# Appendix: Temperature of maximum vapour etch rate

## 1. Model, conventions and result

A phosphosilicate glass film of fixed composition is etched by hydrogen fluoride vapour in the presence of water vapour. The water partial pressure at the film surface is $p$ and is held constant while the temperature $T$ is varied. The model rests on four premises.

1. Water adsorbs on identical, independent sites, one molecule to a site, and the adsorbed layer stays in equilibrium with the vapour.
2. The adsorption constant is $K=K_0e^{q/RT}$, with $K_0$ and $q$ independent of temperature. The energy $q>0$ is the heat released per mole of water adsorbed, so the adsorption enthalpy is $-q$.
3. Hydrogen fluoride is in fixed excess. It saturates its own sites over the whole temperature range and takes none of the water sites. Its contribution to the rate is therefore a constant factor, which is included in $k_0$.
4. The removal step is of first order in the water coverage $\theta$. Its rate constant is $k=k_0e^{-E/RT}$, with $k_0$ and $E>0$ independent of temperature. Transport of reactants and products does not limit the rate.

Here $R$ is the gas constant, $T$ is the absolute temperature, energies are molar, and $\ln$ is the natural logarithm. The constant $K_0$ has the unit of an inverse pressure, so $K_0p$ is a pure number. The etch rate $r$ and the prefactor $k_0$ are thicknesses removed per unit time.

At adsorption equilibrium the flow onto empty sites, proportional to $p(1-\theta)$, equals the flow off filled sites, proportional to $\theta$. The ratio of the two proportionality constants is $K$, so $Kp(1-\theta)=\theta$. Hence

$$
\theta=\frac{Kp}{1+Kp},\qquad
r=k_0e^{-E/RT}\,\frac{Kp}{1+Kp}.
$$

Water is called strongly bound here when $q>E$. The result to be derived is the following. If $q>E>0$ and

$$
K_0p<\frac{q-E}{E},
$$

the rate has a single maximum over all positive temperatures. It lies at

$$
\theta_{\max}=1-\frac{E}{q},\qquad
T_{\max}=\frac{q}{R\,\ln\!\left[\dfrac{q-E}{E\,K_0p}\right]}.
$$

The symbol $\theta_{\max}$ denotes the coverage at the maximum of the rate. The condition on $K_0p$ states that the logarithm is positive. If it is violated, the rate rises with temperature throughout and has no maximum at a finite temperature.

Both derivations use the variable $x=1/(RT)$, which runs from 0 at infinite temperature to infinity at zero temperature. Since $x$ falls as $T$ rises, a rate that decreases with $x$ increases with $T$. A maximum in $x$ at a positive value is a maximum in $T$, because the two variables correspond one to one.

## 2. First derivation: slope of the logarithmic rate

The rate is positive, and the logarithm is an increasing function, so $r$ and $\ln r$ have their maxima at the same place. In terms of $x$,

$$
\ln r=\ln(k_0K_0p)+(q-E)x-\ln\!\left(1+K_0p\,e^{qx}\right).
$$

The derivative of the last logarithm is $qK_0p\,e^{qx}/(1+K_0p\,e^{qx})$, which is $q\theta$. Therefore

$$
\frac{d\ln r}{dx}=q-E-q\theta=q(1-\theta)-E .
$$

The two terms are the two effects of cooling. The first is the gain in coverage, weighted by the fraction of sites that are still empty. The second is the loss in the rate constant.

**The stationary point.** The slope vanishes when $q(1-\theta)=E$, which gives

$$
\theta_{\max}=1-\frac Eq .
$$

This value lies between 0 and 1 because $0<E<q$. The coverage formula gives $Kp=\theta/(1-\theta)$. Inserting the coverage just found,

$$
K_0p\,e^{qx_m}=\frac{1-E/q}{E/q}=\frac{q-E}{E}.
$$

Taking the logarithm and dividing by $q$ yields

$$
x_m=\frac1q\ln\!\left[\frac{q-E}{E\,K_0p}\right].
$$

With $T_{\max}=1/(Rx_m)$ this is the stated temperature. It is a positive, finite temperature when $x_m>0$, that is, when the logarithm is positive.

**The kind of stationary point.** From $\theta=Kp/(1+Kp)$ and $dK/dx=qK$ it follows that

$$
\frac{d\theta}{dx}=q\,\theta(1-\theta),\qquad
\frac{d^2\ln r}{dx^2}=-q^2\theta(1-\theta)<0 .
$$

The slope thus decreases strictly with $x$ and can vanish at one point at most. It is positive below $x_m$ and negative above it, so the stationary point is the maximum over the whole range and not merely a local one.

**The condition on the pressure.** As $x$ grows without bound, $\theta$ tends to 1 and the slope tends to $-E$, which is negative. As $x$ tends to 0, $\theta$ tends to $K_0p/(1+K_0p)$ and the slope tends to

$$
\frac{q}{1+K_0p}-E .
$$

A change of sign at positive $x$ requires this limit to be positive, hence $K_0p<(q-E)/E$. This is the condition found from the logarithm. If the limit is zero or negative, the slope is negative at every positive $x$. The rate then rises with temperature throughout and approaches $k_0K_0p/(1+K_0p)$ without reaching it. The same holds for $q\le E$, since $q(1-\theta)<q\le E$ makes the slope negative.

**The peak rate.** The exponential in the rate constant at the maximum is

$$
e^{-Ex_m}=\left(\frac{E\,K_0p}{q-E}\right)^{E/q}.
$$

Multiplication by $k_0\theta_{\max}$ gives

$$
r_{\max}=k_0\left(1-\frac Eq\right)\left(\frac{E\,K_0p}{q-E}\right)^{E/q}.
$$

## 3. Second derivation: an inequality between means

This route takes no derivative of the rate. It writes the reciprocal rate as a sum of two exponentials and finds the least value of that sum.

**The sum.** Since $1/\theta=1+1/(Kp)$,

$$
\frac{k_0}{r}=e^{Ex}\left(1+\frac{e^{-qx}}{K_0p}\right)=A+B,
$$

with

$$
A=e^{Ex},\qquad B=\frac{e^{-(q-E)x}}{K_0p}.
$$

Both terms are positive. For $0<E<q$ the term $A$ grows with $x$ and the term $B$ falls. The rate is greatest where $A+B$ is least.

**The inequality.** Let $w_1$ and $w_2$ be positive weights with $w_1+w_2=1$, and let $a$ and $b$ be positive numbers. Then

$$
w_1a+w_2b\ \ge\ a^{w_1}b^{w_2},
$$

with equality if and only if $a=b$. To prove it, call the right-hand side $G$ and write $a=Ge^{u}$ and $b=Ge^{v}$. The definition of $G$ gives $w_1u+w_2v=0$. The inequality $e^{u}\ge1+u$, with equality only at $u=0$, then gives

$$
w_1a+w_2b=G\,(w_1e^{u}+w_2e^{v})\ge G\,(1+w_1u+w_2v)=G .
$$

Equality requires $u=v=0$, which means $a=b=G$. Conversely, $a=b$ makes both sides equal to $a$.

**The choice of weights.** Set $a=A/w_1$ and $b=B/w_2$. The weighted sum is then $A+B$, and

$$
A+B\ \ge\ \left(\frac{A}{w_1}\right)^{w_1}\left(\frac{B}{w_2}\right)^{w_2}.
$$

The right-hand side depends on $x$ through the factor $e^{[w_1E-w_2(q-E)]x}$. The bound is independent of temperature if $w_1E=w_2(q-E)$. Together with $w_1+w_2=1$ this fixes

$$
w_1=1-\frac Eq,\qquad w_2=\frac Eq .
$$

Both weights are positive because $0<E<q$. With them the bound becomes

$$
A+B\ \ge\ w_1^{-w_1}\,(w_2K_0p)^{-w_2}.
$$

Taking reciprocals and multiplying by $k_0$ gives an upper bound on the rate at every temperature:

$$
r\ \le\ k_0\left(1-\frac Eq\right)^{1-E/q}\left(\frac{E\,K_0p}{q}\right)^{E/q}.
$$

**Where the bound is reached.** Equality holds if and only if $A/w_1=B/w_2$. Inserting $A$, $B$ and the weights,

$$
\frac{q\,e^{Ex}}{q-E}=\frac{q\,e^{-(q-E)x}}{E\,K_0p}
\quad\Longrightarrow\quad
e^{qx}=\frac{q-E}{E\,K_0p}.
$$

The logarithm of this equation gives $qx=\ln[(q-E)/(EK_0p)]$. If this logarithm is positive, the bound is reached at one temperature,

$$
T_{\max}=\frac{q}{R\ln\!\left[\dfrac{q-E}{E\,K_0p}\right]} .
$$

The coverage there follows from the two terms themselves. Since $A=k_0/k$ and $A+B=k_0/r$, their ratio is $A/(A+B)=r/k=\theta$. At equality $A$ and $B$ stand in the ratio $w_1:w_2$, so $\theta_{\max}=w_1=1-E/q$. The weight needed to remove the temperature from the bound is thus the coverage at the peak.

**The case without a maximum.** If the logarithm is zero or negative, the point of equality lies at $x\le0$, which corresponds to no finite positive temperature. The sum $A+B$ is strictly convex, being a sum of two strictly convex exponentials. A strictly convex function increases strictly to the right of its minimum. Hence $A+B$ increases over all $x>0$, and the rate rises with temperature throughout.

The bound agrees with the peak rate of the first derivation: dividing $EK_0p/q$ by $1-E/q$ gives $EK_0p/(q-E)$, and one full power of $1-E/q$ then remains in front.

## 4. Consequences

**Apparent activation energy.** Define $E_{\text{app}}=-d\ln r/dx=RT^2\,d\ln r/dT$. The slope of the first derivation gives

$$
E_{\text{app}}=E-q(1-\theta).
$$

It tends to $E$ on a full surface and to $E-q$ on an empty one, and it passes through zero at $T_{\max}$. A negative value on the hot side therefore comes from the loss of adsorbed water, while the activation energy $E$ of the removal step stays positive.

**Shape of the peak.** Let $\alpha=E/q$ and $y=q(x-x_m)$. At the maximum, $A$ and $B$ are the fractions $1-\alpha$ and $\alpha$ of their sum. Away from it they are multiplied by $e^{\alpha y}$ and $e^{-(1-\alpha)y}$. Therefore

$$
\frac{r_{\max}}{r}=(1-\alpha)e^{\alpha y}+\alpha e^{-(1-\alpha)y}.
$$

In the variable $y$ the shape depends on the ratio $E/q$ alone. With $L=\ln[(q-E)/(EK_0p)]=qx_m$, a value of $y$ belongs to the temperature

$$
T=\frac{T_{\max}}{1+y/L},\qquad y>-L .
$$

**Effect of water pressure.** At fixed temperature the reaction order in water is

$$
\frac{\partial\ln r}{\partial\ln p}=1-\theta>0 .
$$

More water thus raises the rate at every temperature. The position of the peak obeys

$$
\frac1{T_{\max}}=\frac Rq\left[\ln\frac{q-E}{E\,K_0}-\ln p\right],\qquad
\frac{dT_{\max}}{d\ln p}=\frac{R\,T_{\max}^2}{q}>0 ,
$$

where $K_0$ and $p$ are expressed in matching units. The peak rate is proportional to $p^{E/q}$. Its exponent equals the reaction order $1-\theta_{\max}$ at the peak.

These two relations separate the energies. If peaks at pressures $p_1$ and $p_2$ lie at $T_1$ and $T_2$ and have heights $r_1$ and $r_2$, then

$$
q=\frac{R\ln(p_1/p_2)}{1/T_2-1/T_1},\qquad
E=q\,\frac{\ln(r_1/r_2)}{\ln(p_1/p_2)} .
$$

**A limited temperature window.** The rate rises below $T_{\max}$ and falls above it. If a process permits temperatures from $T_a$ to $T_b$, the greatest rate is at $T_{\max}$ when this lies inside the window. It is at $T_b$ when $T_{\max}>T_b$, and at $T_a$ when $T_{\max}<T_a$.

## 5. A numerical model

Consider a model phosphosilicate glass with the assumed parameters $E$ = 30 kJ/mol, $q$ = 70 kJ/mol, $K_0$ = 10⁻¹³ Pa$^{-1}$ and $k_0$ = 10⁵ nm/s. The water pressure is 100 Pa, and hydrogen fluoride is in fixed excess. All values below belong to this model.

A maximum exists if and only if the pressure is below $(q-E)/(EK_0)$, which is 1.33 × 10¹³ Pa. The chosen pressure is smaller, so a maximum exists. The logarithm is $L$ = 25.62, and the formulas give

- a peak temperature of 328.7 K,
- a peak coverage of 0.571,
- a peak rate of 0.975 nm/s.

The following table applies the coverage, rate and apparent-energy formulas on both sides of the peak.

| $T$ (K) | $\theta$ | $r$ (nm/s) | $E_{\text{app}}$ (kJ/mol) |
|---:|---:|---:|---:|
| 290 | 0.976 | 0.385 | 28.3 |
| 310 | 0.862 | 0.759 | 20.3 |
| 328.7 | 0.571 | 0.975 | 0 |
| 350 | 0.219 | 0.729 | −24.7 |
| 370 | 0.0708 | 0.412 | −35.0 |

The coverage falls down the whole table, while the rate first rises and then falls. The apparent energy changes sign at the peak.

The rate is half its peak value where the shape function equals 2. Its two roots are $y$ = 2.82 on the cold side and $y$ = −2.52 on the hot side. They correspond to 296 K and 364 K.

Lowering the water pressure to 10 Pa moves the peak to 301.6 K and reduces its height to 0.364 nm/s. The coverage at the peak remains 0.571, because it depends on $E/q$ and not on pressure.

The plot below shows the etch rate against temperature at water pressures of 100 Pa and 10 Pa, with $E$, $q$, $K_0$ and $k_0$ held at the model values; vertical lines mark the two peak temperatures. The curve for the lower pressure lies below the other throughout, and its peak is lower and at a lower temperature. Towards the cold end the two curves draw together, because the surface is nearly full at both pressures.

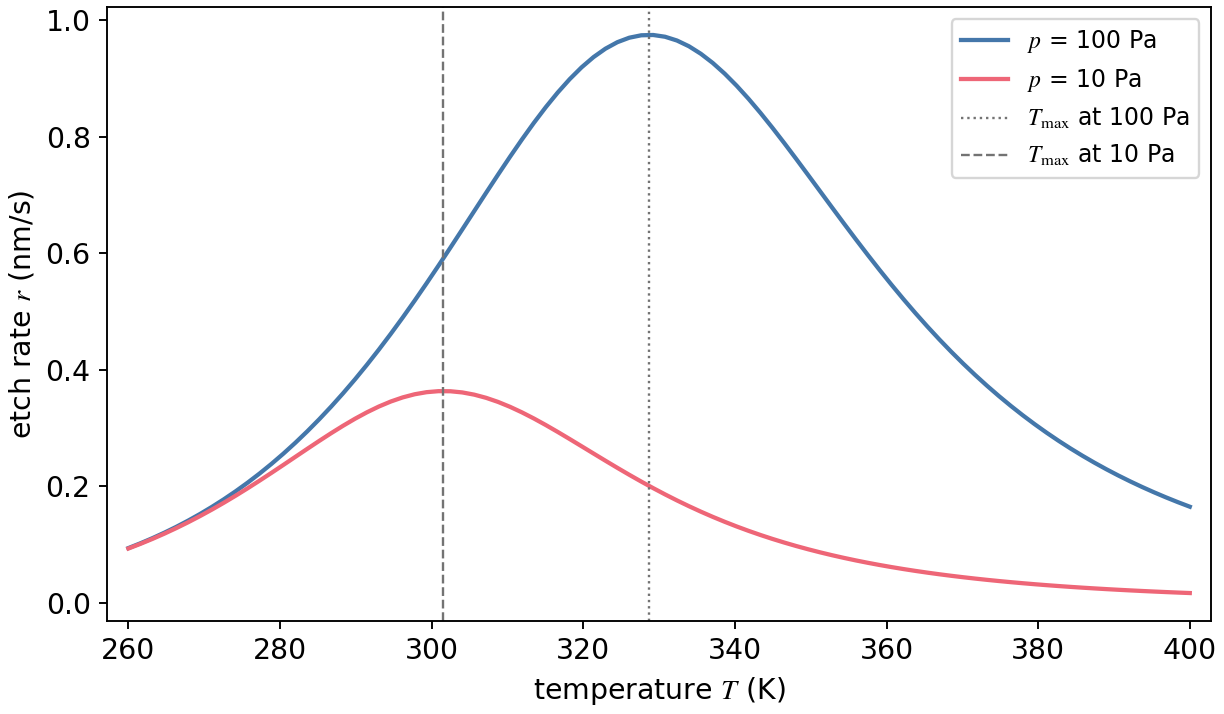

## 6. What each route assumes

**Common premises.** Both routes use the rate law of Section 1, with equilibrium adsorption on identical sites, first-order removal, constant water pressure and a constant contribution from hydrogen fluoride. For the closed temperature formula both need $q>E>0$, a positive logarithm, and values of $k_0$, $K_0$, $E$ and $q$ that do not depend on temperature.

**The first route** assumes that $\ln r$ is differentiable. The vanishing slope locates a stationary point, and the negative second derivative proves that it is the single maximum. The stationary condition itself does not need constant energies. For differentiable $k(T)$ and $K(T)$, define local energies

$$
E(T)=-\frac{d\ln k}{dx},\qquad q(T)=\frac{d\ln K}{dx}.
$$

With $q(T)>0$, every stationary point then obeys $\theta=1-E(T)/q(T)$. For example, a rate constant $k=cT^ne^{-E/RT}$ with constant $c$ and $n$ has $E(T)=E+nRT$. The peak condition becomes an implicit equation for the temperature, and the kind of stationary point must be examined anew.

**The second route** assumes that the reciprocal rate is a sum of two exponentials in $x$ whose exponents have opposite signs. With constant energies, one pair of weights cancels the temperature from the bound at all temperatures together. With the factor $T^n$ just considered and $n\ne0$, the bound would keep a factor $T^{-n}$, and the argument would not close. In return, the inequality gives the largest rate, its uniqueness and its position in one step, without a search for stationary points.

**The order of the removal step** can be changed in both routes. Let $r=k\theta^m$ with $m>0$. The first route has the slope $mq(1-\theta)-E$. The second applies the inequality to

$$
\left(\frac{k_0}{r}\right)^{1/m}=e^{Ex/m}+\frac{e^{-(q-E/m)x}}{K_0p},
$$

with weights $1-E/(mq)$ and $E/(mq)$. Both give

$$
\theta_{\max}=1-\frac{E}{mq},\qquad
T_{\max}=\frac{q}{R\ln\!\left[\dfrac{mq-E}{E\,K_0p}\right]},
$$

provided that $mq>E>0$ and the logarithm is positive. Setting $m=1$ recovers the result for first-order removal.